# Core rotation beneath a differentially rotating crystal: solution key

## Question

A mercury model of a crystal-growth melt fills the gap between two coaxial horizontal disks. The top disk stands for the crystal and turns at $\Omega_x=$ 2.04 rad/s. The bottom disk stands for the crucible and turns in the same sense at $\Omega_c=$ 2.00 rad/s. The gap is $H=$ 50 mm deep. The liquid is isothermal, with an assumed kinematic viscosity $\nu=$ 1 × 10⁻⁷ m²/s.

Predict how the rotation rate and the axial flow at mid-depth respond to each change below, made separately from the original state. Reason first, then calculate.

- **(a)** The excess rate of the top disk over the bottom disk is doubled; the bottom rate is kept.
- **(b)** The two disks exchange their rates.
- **(c)** The viscosity is multiplied by 4.
- **(d)** Both rates are multiplied by 4.
- **(e)** Both rates are raised by the same 6.06 rad/s.
- **(f)** The gap is reduced to 25 mm.
- **(g)** The gap is reduced to 0.5 mm.

## The result to be used

**Conventions.** Let $z$ point upward from the bottom disk, and let

$$\Omega=\tfrac12(\Omega_x+\Omega_c)>0,\qquad \Delta=\Omega_x-\Omega_c,\qquad \delta=\sqrt{\nu/\Omega}.$$

Velocities are measured in the frame turning at $\Omega$. The flow is steady and axisymmetric, the density is uniform, and $|\Delta|\ll\Omega$, so terms quadratic in $\Delta$ are dropped. The region considered lies beneath the top disk, inward of the shear layer at its rim. There the velocity is taken as

$$u_r=r f(z),\qquad u_\phi=r g(z),\qquad u_z=w(z).$$

**Equations.** The radial pressure force per unit mass is $-Pr$, with $P$ constant. The radial and azimuthal momentum balances and continuity give

$$\nu f''=P-2\Omega g,\qquad \nu g''=2\Omega f,\qquad w'=-2f.$$

With $q=f+ig$ the first two combine into $\nu q''=P+2i\Omega q$. No slip requires $q(0)=-i\Delta/2$ and $q(H)=i\Delta/2$. Since $w$ vanishes at both disks, $\int_0^H f\,dz=0$.

**Solution.** All these conditions are met by $P=0$ and

$$q=\frac{i\Delta}{2}\,\frac{\sinh[\lambda(z-H/2)]}{\sinh(\lambda H/2)},\qquad \lambda=\frac{1+i}{\delta},$$

because this $q$ is antisymmetric about mid-depth. It is the sole solution of this form. The difference of two solutions vanishes at both disks and has zero integral of its real part. Multiplying its equation by its complex conjugate, integrating and taking the real part gives $-\nu\int_0^H|q'|^2dz=0$, so the difference is zero.

**Mid-depth values.** At $z=H/2$, $g=0$: the liquid there turns at the mean rate $\Omega$. Integrating $w'=-2f$ from the bottom disk gives

$$w(H/2)=\tfrac12\,\delta\,\Delta\,G(s),\qquad G(s)=\frac{\sinh s-\sin s}{\cosh s+\cos s},\qquad s=\frac{H}{2\delta}.$$

For $H\gg\delta$, $G\to1$, and $q$ decays as $e^{-d/\delta}$ with distance $d$ from the nearer disk. Between the two layers lies a geostrophic column with

$$\boxed{\;\Omega_{\rm core}=\tfrac12(\Omega_x+\Omega_c),\qquad w=\tfrac12\sqrt{\nu/\Omega}\;(\Omega_x-\Omega_c)\;}$$

Positive $w$ is upward, so the flow runs toward the faster disk.

## Prediction by reasoning

Liquid dragged along by the faster disk turns faster than the column and is thrown outward; the column replaces it. Liquid held back by the slower disk moves inward and feeds the column. Supply and demand match when the column differs equally in rate from both disks, by $|\Delta|/2$. The axial speed is this difference times the layer thickness $\delta$.

**(a)** The core gains half of the rate added to the top disk. The axial flow nearly doubles, because $\Delta$ doubles while the higher mean rate thins the layers slightly.

This small reduction is meaningful. Mirroring the flow at mid-depth exchanges the disks and reverses $w$, so at fixed $\Omega$ the mid-depth $w$ is odd in $\Delta$. For a flow expandable in powers of $\Delta/\Omega$, the dropped terms therefore change $w$ by a relative amount of order $(\Delta/\Omega)^2$, whereas the thinning enters at order $\Delta/\Omega$.

**(b)** The mean rate stays, and so does the core rate. The faster disk is now below, so the flow reverses at equal speed.

**(c)** The core rate stays, since both layers thicken alike. Their thickness doubles, and so does the upward flow.

**(d)** The core rate is multiplied by 4. The difference $\Delta$ grows by 4 and $\delta$ halves, so the upward flow doubles.

**(e)** The core rate rises by the common addition. The difference stays while the layers thin, so the upward flow falls.

**(f)** While the gap remains much deeper than the layers, depth enters neither the difference in rate nor the layer thickness. Core rate and flow stay.

**(g)** The gap is now comparable with $\delta$, and friction acts across all of it. Balancing $\nu f/H^2$ against $\Omega\Delta$ gives $f\sim\Omega\Delta H^2/\nu$, hence $w\sim fH\propto H^3$. The upward flow drops strongly. Antisymmetry keeps the mid-depth rate at the mean.

## Prediction by calculation

**Original state.** The mean rate is $\Omega=$ 2.02 rad/s and the difference is $\Delta=$ 0.0400 rad/s, so $\Delta/\Omega=$ 0.0198. The layer thickness is $\delta=$ 0.222 mm, and

$$w_0=\tfrac12\delta\Delta=4.45\ \mu\text{m/s, upward}.$$

**Changes (a) to (e).** The boxed formula gives

$$\frac{w}{w_0}=\frac{\Delta_{\rm new}}{\Delta}\sqrt{\frac{\nu_{\rm new}}{\nu}\,\frac{\Omega}{\Omega_{\rm new}}}.$$

In (a), $\Omega_{\rm new}=\Omega+\Delta/2$, so $w/w_0=2(1+\Delta/2\Omega)^{-1/2}\approx2(1-\Delta/4\Omega)$. In (e), the addition equals $3\Omega$, so $\Omega_{\rm new}=4\Omega$ and the flow halves.

**Changes (f) and (g).** Here the factor is $G(s)$. From its definition,

$$G-1=-\frac{e^{-s}+\sin s+\cos s}{\cosh s+\cos s},\qquad |G-1|\le\frac{1+\sqrt2}{\cosh s-1}.$$

In (f), $s=$ 56.2, and the bound is 1.9 × 10⁻²⁴. The bound is smaller still for the original, deeper gap, so the flow is unchanged to the figures shown. In (g), $s=$ 1.12 and $G=$ 0.222. The limit $G\to s^3/6$ for $s\to0$ confirms the cubic law found by reasoning.

The mid-depth axial flow $w$ is plotted against the gap $H$ on logarithmic axes, with $\Omega=$ 2.02 rad/s, $\Delta=$ 0.0400 rad/s and $\nu=$ 1 × 10⁻⁷ m²/s held fixed. It follows the cubic law in thin gaps and, after a slight overshoot, settles at the deep-gap value. The original state and (f) lie on this plateau, while (g) lies well below it, close to the cubic law.

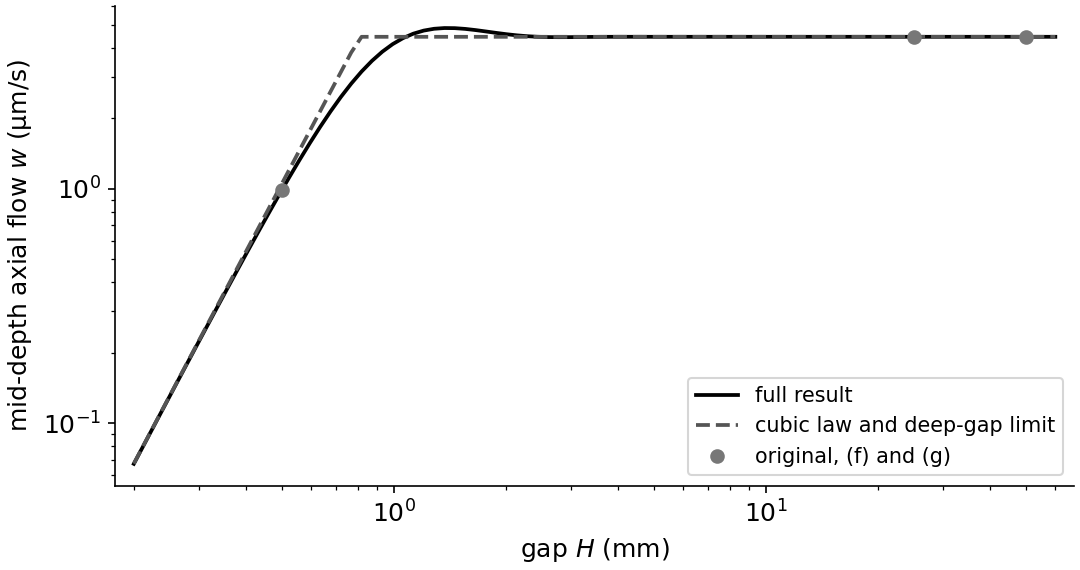

| Change | Mid-depth rate (rad/s) | $w$ (µm/s) | $w/w_0$ |
|---|---:|---:|---:|
| original | 2.02 | 4.45 | 1 |
| (a) excess doubled | 2.04 | 8.86 | 1.99 |
| (b) rates exchanged | 2.02 | −4.45 | −1 |
| (c) viscosity × 4 | 2.02 | 8.90 | 2 |
| (d) both rates × 4 | 8.08 | 8.90 | 2 |
| (e) common addition | 8.08 | 2.22 | 0.500 |
| (f) gap 25 mm | 2.02 | 4.45 | 1 |
| (g) gap 0.5 mm | 2.02 | 0.988 | 0.222 |

Changes (d) and (e) give the same mean rate but opposite responses of the flow. At a fixed ratio of the disk rates, $w\propto\Omega^{1/2}$; at a fixed difference, $w\propto\Omega^{-1/2}$.